# Surface concentration from a voltmeter and from an ammeter

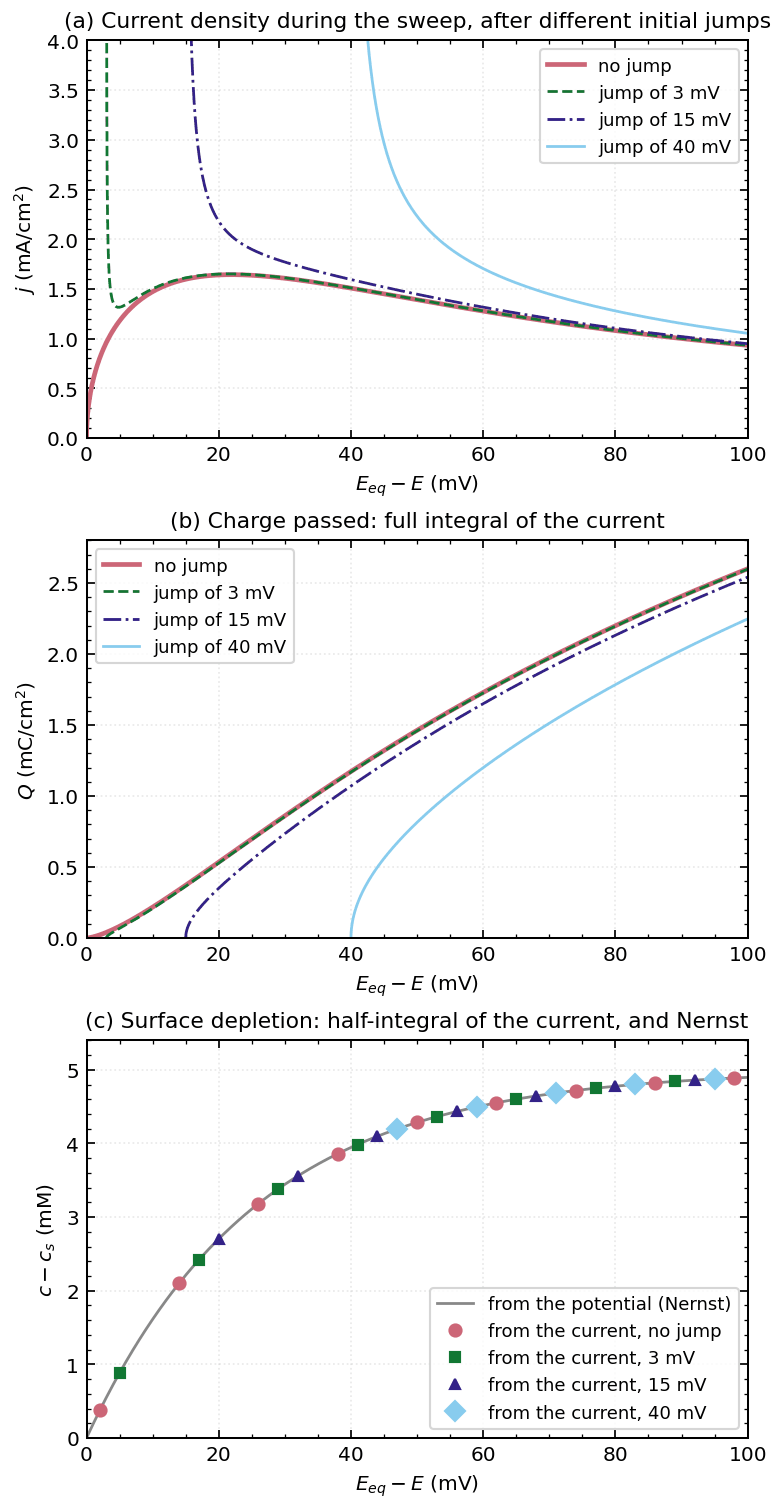

*Calculated curves for silver depositing on silver from a still 5 mM solution of its ions at 25 °C. The potential $E$ first jumps from its equilibrium value $E_{eq}$ by the amount in the legend, then sweeps on at 50 mV/s. Charge transfer is taken as very fast and the solution as free of resistance.*

**Panel (c), the grey line and the markers.** These are two routes to one quantity: how far the ion concentration at the metal, $c_s$, has fallen below the bulk value $c$. The grey line needs only the potential, through Nernst's equation. The markers need only the record of current density $j$ up to time $t$:

$$c-c_s=\frac{1}{F\sqrt{\pi D}}\int_0^t\frac{j(t')}{\sqrt{t-t'}}\,dt'$$

Here $F$ is Faraday's constant and $D=1.6\times10^{-5}\ \mathrm{cm^2/s}$ is a rough diffusion coefficient. The square root gives old current less weight, because diffusion has had time to refill the place from which those ions were taken. This weighted sum is called a half-integral.

**Panel (a), where the light blue curve leaves the top edge.** Here you can do the half-integral by hand. The curve crosses 4.0 mA/cm² at about 42.5 mV, which is 2.5 mV after the jump, or 0.05 s. So soon after a large jump, the current falls nearly as $1/\sqrt{t}$, and for that shape the integral is simply $\pi j\sqrt{t}$. So

$$c-c_s\approx\frac{j}{F}\sqrt{\frac{\pi t}{D}}=\frac{4.0\times10^{-3}}{96485}\sqrt{\frac{\pi\times0.05}{1.6\times10^{-5}}}\approx4.1\times10^{-6}\ \mathrm{mol/cm^3},$$

which is 4.1 mM. Now go down to panel (c) and read the grey line at the same potential. That reading knows nothing of the current.

**Panel (b), the foot of the light blue curve.** At 40 mV the charge is zero, yet the grey line below it is already far up its climb. Both are right. At the instant of the jump, the depleted layer has no thickness, so emptying it costs no charge. The mathematics agrees: for a current falling as $1/\sqrt{t}$, the ordinary integral grows as $\sqrt{t}$ from zero, while the half-integral has its full value from the start.

**All three panels, the vertical line at 60 mV.** Compare light blue with salmon. In (a) light blue is higher, in (b) it is lower, and in (c) both histories share one depletion. Read that shared value, then divide it into $Q/F$, where $Q$ is the charge passed per area. The result is the thickness of an equivalent layer, depleted throughout by as much as the surface is. With charges of about 1.7 and 1.2 mC/cm², it comes to roughly 39 µm without a jump and 28 µm after the 40 mV jump. The later start has left a thinner depleted zone, so the same concentration difference is spread over a shorter distance. The gradient is steeper, and the current is larger.

**Panel (c), the right-hand end.** The markers fall on the line here because the currents were calculated with Nernst's equation holding at the surface. With a measured current, the comparison becomes a test. As long as ions arrive only by diffusion straight towards the metal, the place where it fails is informative:

- If the value used for $D$, the electrode area or the bulk concentration is wrong, every marker is off the line by the same factor, including those on the plateau.
- If charge transfer is slow, or the solution has resistance, the surface lags behind the applied potential. Markers on the steep part then drop below the line, while those far along the plateau hardly move, since the surface is nearly empty either way.

So use the plateau to check the overall scale, and the steep part to check whether the surface keeps up with the voltmeter. Once area and bulk concentration have been measured separately, the plateau gives you $D$. A drop on the steep part alone doesn't say whether slow charge transfer or resistance is at work.